Wrinkles in a plasma-hardened resist skin: how do they scale?

QUESTION

A plasma has oxidised the top of my silicon-containing resist into a glassy skin of thickness h; the resist below is still soft. For a deep soft layer I have the wavelength λ = 2πh (Es/(3Ef))^(1/3) and the onset strain εc = (1/4)(3Ef/Es)^(2/3). Where do these come from, what does a finite resist thickness H change, and how high do the wrinkles grow?

ANSWER

One number sorts the regimes: m = (Ef/Es)(H/h)³. Your formulas are the limit m ≫ 1.

Premises

Es and Ef are the plane-strain moduli E/(1 − ν²) of skin and soft resist, with Es ≫ Ef. The soft resist is linear elastic, incompressible, stress-free before wrinkling and fixed to a rigid wafer. The skin stays attached, but the interface carries no shear traction. The skin is compressed along x, with no strain along the crests. Compressive strain ε counts as positive, so the force per width is N = Es h ε. Slopes and kh are small, where k = 2π/λ.

Dimensional analysis

For a deep layer, the inputs are the bending stiffness B = Es h³/12 (unit N·m) and Ef (unit N/m²). They form one length, (B/Ef)^(1/3), and one force per width, B^(1/3) Ef^(2/3). Hence λ ∝ h (Es/Ef)^(1/3), and division by Es h gives εc ∝ (Ef/Es)^(2/3). A finite H adds one ratio, H³Ef/B = 12m.

The force balance

Let the skin deflect by w = A cos kx, and let the soft layer resist with normal traction Kw. Then

B w'''' + N w'' + K w = 0, so N = Bk² + K/k².

To find K, write the vertical displacement in the soft layer as W(s) cos kx, with s = kz measured from the wafer and a = kH. Incompressibility and equilibrium give W'''' − 2W'' + W = 0. The wafer imposes W = W' = 0 at s = 0; zero shear imposes W'' + W = 0 at s = a. Up to a factor,

W = a cosh a · s sinh s + (cosh a + a sinh a)(sinh s − s cosh s).

The normal traction amplitude at the top is (Ef k/4)(3W' − W'''). Dividing by W gives

K = (Ef k/2) S(a), S = (cosh 2a + 1 + 2a²)/(sinh 2a − 2a).

The force balance becomes

ε (H/h)² = a²/12 + m S(a)/(2a).

The minimum over a is the onset.

Deep regime, m ≫ 1

With S = 1 the minimum is at a₀ = (3m)^(1/3), which returns your two formulas. The next term, S ≈ 1 + 2e^(−2a)(1 + 2a + 2a²), shifts them to

λ ≈ λ_deep [1 − (2/3) e^(−2a₀)(1 + 2a₀ + 2a₀² + 4a₀³)]
εc ≈ ε_deep [1 + (4/3) e^(−2a₀)(1 + 2a₀ + 2a₀²)].

Shallow regime, m ≪ 1

Now S ≈ (3/(2a³))(1 + 9a²/5). The leading term puts the minimum at a₁ = (18m)^(1/6), and the second term corrects it:

λ ≈ 2π √(hH) (Es/(18Ef))^(1/6) [1 − (3/20) a₁²]
εc ≈ (1/8)(h/H)(18Ef/Es)^(1/3) [1 + (3/5) a₁²].

Crossovers

The leading wavelengths meet at m = 2, that is at H = h(2Es/Ef)^(1/3). The leading strains meet at m = 1/4, at half that thickness. Raising H or Ef moves the film towards the deep regime; raising h or Es moves it towards the shallow one.

The plot below shows the onset wavelength from the full minimisation, divided by λ_deep, against m, together with the two leading terms; with h, Es and Ef held fixed, moving to the right means a thicker soft layer. The full curve joins the two limits smoothly and runs below both. At m = 2, where they meet, it is at 0.75 of λ_deep, so neither leading term is accurate there.

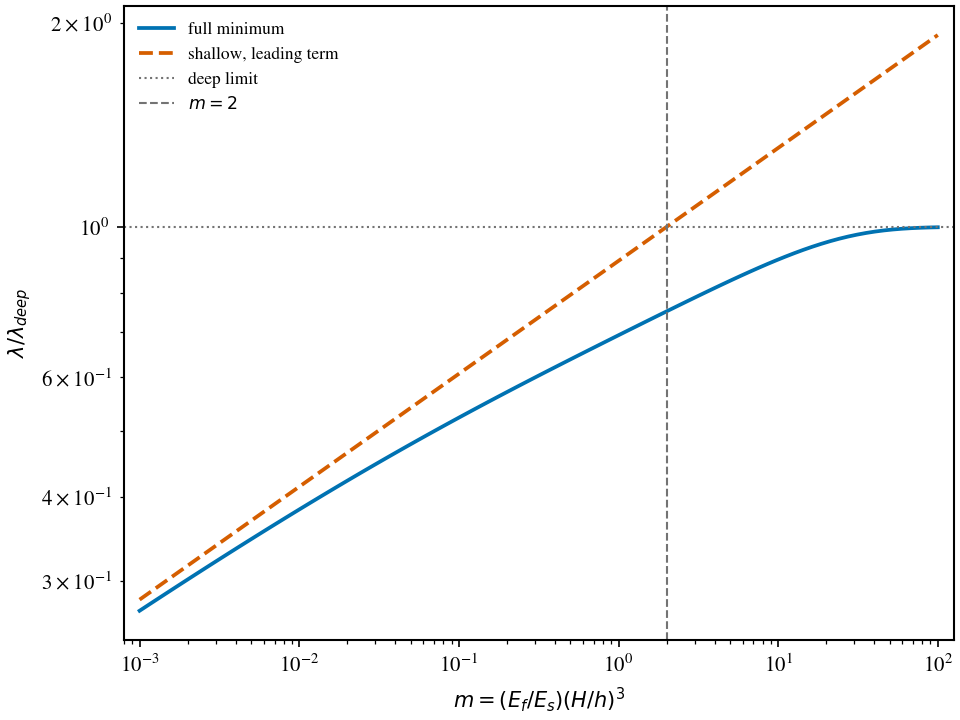

Small kh sets the outer limits. In the deep regime kh = (3Ef/Es)^(1/3), which would reach 1 at Ef/Es = 1/3. In the shallow regime it requires H/h ≫ (18Ef/Es)^(1/3).

Height above onset

Wrinkling relieves the mean strain k²A²/4. Minimising stretching, bending and soft-layer energy gives A = (2/k)√(ε − εc), at the same k as at onset. In the deep regime this is

A = h √(ε/εc − 1).

Just above onset, A grows as the square root of the excess strain. For ε ≫ εc it tends to h√(ε/εc) [1 − εc/(2ε)]. The crossover is ε = 2εc, where A = h. Small slopes require 2√(ε − εc) ≪ 1.

Numbers for a model film

Assumed values: h = 10 nm, Es = 40 GPa, Ef = 4 MPa, skin strain ε = 0.4 %, and three soft-layer thicknesses H. The deep formulas give λ = 939 nm and εc = 0.112 %. The wavelength crossover lies at H = 271 nm. Minimising the full expression gives:

H = 20 nm: m = 8.00 × 10⁻⁴, λ = 246 nm, εc = 0.867 %
H = 250 nm: m = 1.56, λ = 684 nm, εc = 0.144 %
H = 1000 nm: m = 100, λ = 937 nm, εc = 0.112 %

At the assumed strain the thinnest layer stays flat and the other two wrinkle. On the thickest, the amplitude is A = 16.0 nm and the largest slope is kA = 0.107. For the thinnest, the corrected shallow formula gives λ = 245 nm.